# Critical chiral exchange for spontaneous wall formation: solution key

## Problem

An infinite magnetic film of thickness $t$ lies in the $xy$ plane. Its magnetisation is $M_s\mathbf m$, with $\mathbf m$ a unit vector. Take $\mathbf m$ to be uniform across the thickness, to depend on $x$ alone and to lie in the $xz$ plane (Néel rotation). The film is a continuum without applied field or thermal fluctuations, and its energy per unit volume is

$$w=A\,|\partial_x\mathbf m|^2+K\,(1-m_z^2)+D\,(m_x\,\partial_x m_z-m_z\,\partial_x m_x). \tag{1}$$

Here $A>0$ is the exchange stiffness and $D$ is the constant of the interfacial Dzyaloshinskii–Moriya interaction (DMI), an energy per area whose sign convention is fixed by Eq. (1). The effective anisotropy is

$$K=K_u-\tfrac12\mu_0M_s^2>0,$$

where $K_u$ is the perpendicular anisotropy constant. The second term is the demagnetising energy of a thin film, treated as local. All other dipolar energy is left out.

The task is to find the critical value $D_c$ of $|D|$ above which the uniform perpendicular state is no longer the state of lowest energy. **The attempt reproduced below is wrong.**

- **(a)** Show that its answer cannot be right.
- **(b)** Find the faulty line.
- **(c)** Derive the wall energy, the value of $D_c$ and the state that takes over above $D_c$.
- **(d)** Give the size of the error for a model of a Pt/Co/AlOx stack with 0.6 nm of cobalt.

## Conventions

Write $\mathbf m=(\sin\theta,\,0,\,\cos\theta)$, with $\theta(x)$ continuous, and let a prime denote $d/dx$. Then $|\partial_x\mathbf m|^2=\theta'^2$ and

$$m_x\,\partial_x m_z-m_z\,\partial_x m_x=-(\sin^2\theta+\cos^2\theta)\,\theta'=-\theta',$$

so that

$$w=A\theta'^2+K\sin^2\theta-D\theta'. \tag{2}$$

The uniform states $\theta=0$ and $\theta=\pi$ have $w=0$. The reflection $\theta\to-\theta$ has the same effect on Eq. (2) as a change in the sign of $D$. We therefore take $D\ge0$, for which increasing $\theta$ is the preferred sense of rotation, and restore $|D|$ in the final results.

A single wall is described by its energy per unit wall area, $\sigma$, and an extended texture by its mean energy density, $\bar w$:

$$\sigma=\int_{-\infty}^{\infty}w\,dx,\qquad \bar w=\lim_{X\to\infty}\frac1X\int_0^X w\,dx .$$

The threshold $D_c$ is the value of $D$ above which some texture has $\bar w<0$. The wall width parameter is $\Delta=\sqrt{A/K}$.

## The wrong attempt

*This attempt contains one faulty line and ends in a wrong answer. Its lines are labelled W1 to W6, and its wrong results carry the superscript "w".*

The term $-D\theta'$ drops out of the Euler–Lagrange equation, which reads $A\theta''=K\sin\theta\cos\theta$. Far from a wall both $\theta'$ and $\sin\theta$ vanish, so the first integral is $A\theta'^2=K\sin^2\theta$. The wall of lowest energy that runs from $\theta=0$ to $\theta=\pi$ is then

$$\theta'=\frac{\sin\theta}{\Delta},\qquad \theta=2\arctan e^{x/\Delta},\qquad \sin\theta=\operatorname{sech}\frac{x}{\Delta}. \tag{W1}$$

Exchange and anisotropy contribute equally, and together they give

$$\sigma_0=2\int_{-\infty}^{\infty}K\operatorname{sech}^2\frac{x}{\Delta}\,dx=4\sqrt{AK}. \tag{W2}$$

With W1 inserted, the DMI contribution is

$$\sigma_D=-D\int_{-\infty}^{\infty}\theta'\,dx=-D\int_{-\infty}^{\infty}\sin\theta\;\frac{dx}{\Delta}. \tag{W3}$$

Across the wall the angle runs from $0$ to $\pi$, so the attempt continues with

$$\sigma_D^{\mathrm w}=-D\int_0^{\pi}\sin\theta\,d\theta=-2D. \tag{W4}$$

The total wall energy becomes

$$\sigma^{\mathrm w}=4\sqrt{AK}-2D. \tag{W5}$$

A chain of widely spaced walls lowers the energy of the film once the energy of one wall is negative. The attempt concludes that the uniform state is the lowest up to

$$D_c^{\mathrm w}=2\sqrt{AK}\qquad\textbf{(wrong)}. \tag{W6}$$

## (a) The symptom

The quantity $\sqrt{AK}$ is an energy per area, as is $D$, so a check of dimensions does not expose the fault. A variational check does: the energy of any trial texture is an upper bound on the lowest energy.

**A uniform spiral lies below the uniform state before the claimed threshold is reached.** Take $\theta=qx$ with constant $q$. The mean of $\sin^2\theta$ is $1/2$, and Eq. (2) gives

$$\bar w(q)=Aq^2+\frac K2-Dq .$$

The minimum lies at $q=\tfrac12 D/A$ and has the value

$$\bar w_{\mathrm{sp}}=\frac K2-\frac{D^2}{4A}. \tag{3}$$

This is negative for $D>\sqrt{2AK}$. The true threshold must therefore obey

$$D_c\le\sqrt{2AK}. \tag{4}$$

The answer W6 exceeds this bound by a factor $\sqrt2$. For $\sqrt{2AK}<D<2\sqrt{AK}$ the attempt declares the uniform state to be the lowest, although the spiral lies below it. At $D=D_c^{\mathrm w}$, where the lowest mean energy should still be zero, Eq. (3) gives $\bar w_{\mathrm{sp}}=-K/2$. This contradiction refutes W6 without any use of the wall profile.

**A trial wall lies below the supposedly best wall.** Let $\theta$ rise linearly from $0$ to $\pi$ over a length $b$ and be constant outside it. Inside the ramp $\theta'=\pi/b$, so

$$\sigma_{\mathrm{ramp}}(b)=\frac{\pi^2A}{b}+\frac{Kb}{2}-\pi D .$$

The minimum lies at $b=\pi\sqrt2\,\Delta$ and has the value

$$\sigma_{\mathrm{ramp}}=\pi\sqrt{2AK}-\pi D. \tag{5}$$

This is less than $\sigma^{\mathrm w}$ whenever

$$\frac{D}{\sqrt{AK}}>\frac{\pi\sqrt2-4}{\pi-2},$$

where the right-hand side equals 0.388. A trial wall cannot have less energy than the wall of lowest energy, so W5 is wrong as well.

The comparison also locates the fault. The exchange and anisotropy energy of the ramp is 4.44 times $\sqrt{AK}$, which is more than the $4\sqrt{AK}$ of W2. The ramp's apparent advantage thus comes from the DMI term. It has been credited with $-\pi D$ and the smooth wall with $-2D$, although both turn through the same angle.

## (b) The faulty line

Lines W1, W2 and W3 are correct. **The faulty line is W4**, and W5 and W6 inherit its error.

In passing from W3 to W4 the attempt replaced $dx/\Delta$ by $d\theta$. According to W1 the change of variable is

$$d\theta=\sin\theta\,\frac{dx}{\Delta},\qquad\text{that is,}\qquad \frac{dx}{\Delta}=\frac{d\theta}{\sin\theta}.$$

The factor $\sin\theta$ in W3 is used up by the change of variable, and the attempt has counted it a second time. The mended line is

$$\sigma_D=-D\int_0^\pi\sin\theta\,\frac{d\theta}{\sin\theta}=-D\int_0^\pi d\theta=-\pi D. \tag{6}$$

Integration over position confirms this. With $u=x/\Delta$, line W3 calls for the first of the following integrals, whereas W4 amounts to the second:

$$\int_{-\infty}^{\infty}\operatorname{sech}u\,du=\Big[\,2\arctan e^{u}\,\Big]_{-\infty}^{\infty}=\pi,\qquad \int_{-\infty}^{\infty}\operatorname{sech}^2u\,du=\Big[\tanh u\Big]_{-\infty}^{\infty}=2 .$$

The two integrands agree at the centre of the wall. Everywhere else $\operatorname{sech}^2u$ is the smaller, so the attempt loses DMI energy in the flanks.

Equation (6) does not depend on the profile. The DMI density in Eq. (2) is a total derivative, and for any texture between two points $x_1$ and $x_2$

$$\int_{x_1}^{x_2}(-D\theta')\,dx=-D\,\big[\theta(x_2)-\theta(x_1)\big]. \tag{7}$$

The DMI energy measures the net angle through which $\mathbf m$ turns, which is $\pi$ for one wall. The integral in W4 measures the change of $m_z$ from $+1$ to $-1$, which has magnitude 2.

## (c) The mended derivation

### Step 1. Energy of one wall

Completing the square in Eq. (2) gives

$$w=\big(\sqrt A\,\theta'-\sqrt K\sin\theta\big)^2+2\sqrt{AK}\,\sin\theta\;\theta'-D\theta' .$$

The last two terms are total derivatives. For a wall that runs from $\theta=0$ to $\theta=\pm\pi$, the integral of $\sin\theta\,d\theta$ is 2 for either sign, and the integral of $d\theta$ is $\pm\pi$. Hence

$$\sigma=\int_{-\infty}^{\infty}\big(\sqrt A\,\theta'-\sqrt K\sin\theta\big)^2dx+4\sqrt{AK}\mp\pi D .$$

The remaining integral is non-negative, and it vanishes for $\theta'=\sin\theta/\Delta$. This proves that the profile W1, or its mirror image for the opposite sense of rotation, has the lowest energy, and that its width is independent of $D$. The wall of preferred chirality has

$$\boxed{\;\sigma=4\sqrt{AK}-\pi|D|\;} \tag{8}$$

and the wall of opposite chirality has $4\sqrt{AK}+\pi|D|$.

Equation (2) is unchanged by the shift $\theta\to\theta+\pi$. A down-to-up wall from $\pi$ to $2\pi$ therefore has the same energy as an up-to-down wall from $0$ to $\pi$, and every wall in a chain with steadily increasing $\theta$ has the preferred chirality. The energy (8) changes sign at $|D|=4\sqrt{AK}/\pi$. To identify this value with $D_c$, we must show that no texture has $\bar w<0$ below it and that some texture has $\bar w<0$ above it.

### Step 2. A lower bound for every texture of the model

For a constant $C\ge0$, which is an energy per volume, define

$$g_C(\theta)=2\sqrt{A\,(K\sin^2\theta+C)},\qquad \bar g_C=\frac1\pi\int_0^\pi g_C(\theta)\,d\theta .$$

Completing the square once more gives

$$w+C=\Big(\sqrt A\,|\theta'|-\sqrt{K\sin^2\theta+C}\Big)^2+g_C(\theta)\,|\theta'|-D\theta'. \tag{9}$$

Consider a length $X$ over which $\theta$ changes by the net amount $\Theta$. The angle passes through at least $|\Theta|/\pi-1$ complete half turns. Since $g_C$ is non-negative and has period $\pi$, each half turn adds at least $\pi\bar g_C$ to the integral of $g_C|\theta'|$. By Eq. (7) the DMI term adds $-D\Theta$, which is not less than $-D|\Theta|$. Dropping the square leaves

$$\int_0^X(w+C)\,dx\;\ge\;(\bar g_C-D)\,|\Theta|-\pi\bar g_C .$$

If $\bar g_C\ge D$, the first term on the right is non-negative. The second term does not grow with $X$. Dividing by $X$ and letting $X\to\infty$ gives

$$\bar w\ge-C\qquad\text{whenever}\qquad \bar g_C\ge D. \tag{10}$$

For $C=0$,

$$\bar g_0=\frac{2\sqrt{AK}}{\pi}\int_0^\pi\sin\theta\,d\theta=\frac4\pi\sqrt{AK}.$$

For $D\le4\sqrt{AK}/\pi$, therefore, every texture of the model has $\bar w\ge0$, and the uniform state attains this bound.

### Step 3. The cycloid above the threshold

Now let $D>\bar g_0$. The function $\bar g_C$ rises continuously and without limit as $C$ increases, so there is one value $C>0$ with $\bar g_C=D$. For that value choose the texture that obeys

$$\theta'=\sqrt{\frac{K\sin^2\theta+C}{A}}. \tag{11}$$

Its slope is positive everywhere and is periodic in $\theta$, so $\mathbf m$ rotates periodically in the $xz$ plane: the texture is a cycloid. The square in Eq. (9) vanishes, and each half turn adds $\pi(\bar g_C-D)=0$ to the integral of $w+C$. Hence $\bar w=-C<0$. The cycloid lies below the uniform state and attains the bound (10), so no texture of the model has a lower mean energy.

Steps 2 and 3 together establish

$$\boxed{\;D_c=\frac4\pi\sqrt{AK}\;} \tag{12}$$

for an infinite film with $K>0$, for rotation in the $xz$ plane that depends on $x$ alone, and with the dipolar energy reduced to its local part.

### Step 4. Period and energy of the cycloid

Introduce the parameter $p=K/(K+C)$, which lies between 0 and 1, and the complete elliptic integrals

$$\mathcal K(p)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-p\sin^2\varphi}},\qquad \mathcal E(p)=\int_0^{\pi/2}\sqrt{1-p\sin^2\varphi}\;d\varphi .$$

Since $K\sin^2\theta+C=(K/p)(1-p\cos^2\theta)$, the mean of $g_C$ is $\bar g_C=D_c\,\mathcal E(p)/\sqrt p$. The period $\lambda$ is the integral of $d\theta/\theta'$ over a full turn, with $\theta'$ from Eq. (11). The condition $\bar g_C=D$, the period and the mean energy become

$$\frac{|D|}{D_c}=\frac{\mathcal E(p)}{\sqrt p},\qquad \lambda=4\Delta\sqrt p\;\mathcal K(p),\qquad \bar w=-K\,\frac{1-p}{p}. \tag{13}$$

As $|D|$ falls towards $D_c$, $C$ tends to 0 and $p$ tends to 1. The period then diverges and Eq. (11) reduces to the equation of an isolated wall. Just above the threshold the cycloid is thus a chain of widely spaced walls of the preferred chirality.

The threshold marks a change in the state of lowest energy. A local disturbance of the uniform state, with $\theta=0$ on both sides, has no net DMI energy by Eq. (7), and its remaining energy is non-negative at any $D$. Within the model, the gain in energy above $D_c$ requires a net rotation.

### Step 5. The checks of part (a), repeated

The coefficient $4/\pi$ = 1.27 is less than $\sqrt2$ = 1.41, so Eq. (12) obeys the bound (4). The wall energy (8) lies below the ramp energy (5) by $(\pi\sqrt2-4)\sqrt{AK}$ at every $D$. Both contradictions have disappeared.

## (d) Size of the error

### Errors in general form

The attempt misses the fraction $1-2/\pi$ of the DMI energy of a wall, which is 36.3%. It overestimates the threshold by the factor

$$\frac{D_c^{\mathrm w}}{D_c}=\frac{2}{4/\pi}=\frac\pi2 ,$$

that is, by 57.1%. Its wall energy is too high by $(\pi-2)|D|$. Below the threshold the relative error of the wall energy is

$$\frac{\sigma^{\mathrm w}-\sigma}{\sigma}=\Big(1-\frac2\pi\Big)\frac{|D|}{D_c-|D|}, \tag{14}$$

which grows without limit as $|D|$ approaches $D_c$.

### The model film

The Pt/Co/AlOx stack is represented by a model film of thickness $t$ = 0.6 nm with the assumed parameters $A$ = 15 pJ/m, $M_s$ = 1.0 MA/m and $K_u$ = 1.0 MJ/m³. All the values that follow belong to this model and are not measured properties of the stack.

The demagnetising term is $\mu_0M_s^2/2$ = 0.628 MJ/m³, which leaves $K$ = 0.372 MJ/m³. The wall width parameter is $\Delta$ = 6.35 nm. The energy scale is $\sqrt{AK}$ = 2.36 mJ/m², and a wall without DMI has $\sigma_0$ = 9.44 mJ/m².

An interfacial DMI that is averaged over the film thickness is written $D=D_s/t$, where the interface constant $D_s$ is an energy per length. The thresholds in both forms are:

| Threshold | Formula | $D$ (mJ/m²) | $D_s=Dt$ (pJ/m) |
|---|---|---|---|
| Mended, Eq. (12) | $4\sqrt{AK}/\pi$ | 3.01 | 1.80 |
| Upper bound, Eq. (4) | $\sqrt{2AK}$ | 3.34 | 2.00 |
| Wrong attempt, W6 | $2\sqrt{AK}$ | 4.72 | 2.83 |

The attempt places the threshold too high by 1.72 mJ/m². For every $D$ between the first and the last row it names the wrong state of lowest energy. At the attempt's own threshold, Eq. (13) gives a cycloid that already has a period of 41.3 nm and lies 198 kJ/m³ below the uniform state.

The mean energy density $\bar w$ of the lowest state and of the trial spiral, Eq. (3), is plotted against $D$ for the model film, with $A$ = 15 pJ/m and $K$ = 0.372 MJ/m³ held fixed. The lowest state is uniform, with $\bar w=0$, up to $D_c$ = 3.01 mJ/m², and beyond that it is the cycloid of Eq. (13). The spiral stays above the cycloid, yet even it falls below the uniform state at 3.34 mJ/m², well before the wrong threshold $D_c^{\mathrm w}$ = 4.72 mJ/m² is reached.

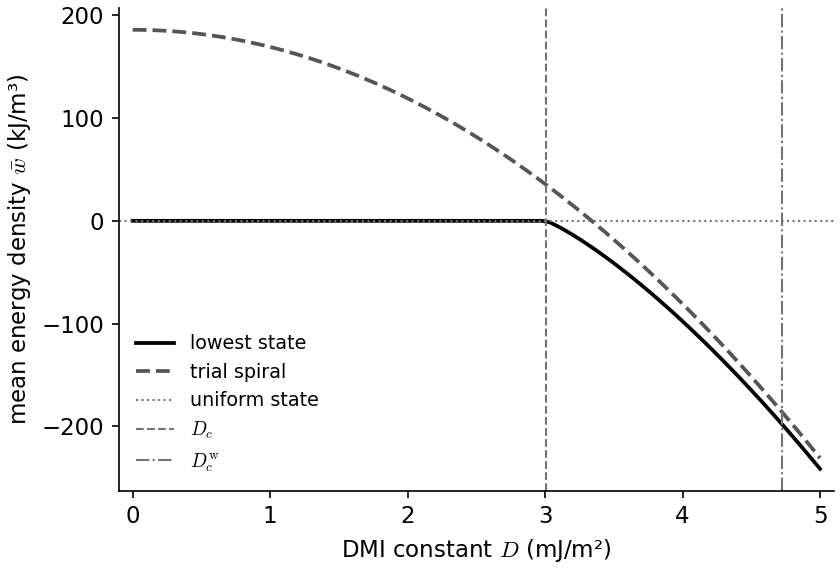

### Two values of the DMI constant

Take two assumed values, $D$ = 2 mJ/m² (case 1) and $D$ = 4 mJ/m² (case 2).

| Quantity | Case 1 | Case 2 |
|---|---|---|
| $D/D_c$ | 0.665 | 1.33 |
| Wrong wall energy, W5 (mJ/m²) | 5.44 | 1.44 |
| Ramp energy, Eq. (5) (mJ/m²) | 4.21 | −2.08 |
| Mended wall energy, Eq. (8) (mJ/m²) | 3.16 | −3.12 |
| Lowest state according to the attempt | uniform | uniform |
| Lowest state according to Eq. (12) | uniform | cycloid |

**In case 1 the error is quantitative.** The attempt names the right state but overestimates the wall energy by 72.2%, in accordance with Eq. (14). A stretch of wall of length $\ell$ = 50 nm has the energy $\sigma t\ell$. In units of $k_BT$ at $T$ = 300 K this is 22.9, whereas the attempt gives 39.4.

**In case 2 the error changes the sign of the wall energy.** The attempt finds that walls cost energy, when in fact they lower it. Solving the first of Eqs. (13) gives $p$ = 0.792. The cycloid has the period $\lambda$ = 50.6 nm and the mean energy density $\bar w$ = −97.7 kJ/m³. This lies below the value −80.8 kJ/m³ of the trial spiral in Eq. (3), as the variational principle requires.

Suppose that a racetrack memory is to hold its bits in uniform domains, with the requirement that each wall cost positive energy. By Eq. (8) the effective anisotropy must then satisfy

$$K>\frac{\pi^2D^2}{16A},$$

whereas W5 would ask for $K>\tfrac14 D^2/A$, a limit too low by the factor $\pi^2/4$ = 2.47. In case 2 the correct limit is 0.658 MJ/m³ and the wrong one is 0.267 MJ/m³. The model film, with $K$ = 0.372 MJ/m³, passes the wrong criterion and fails the correct one.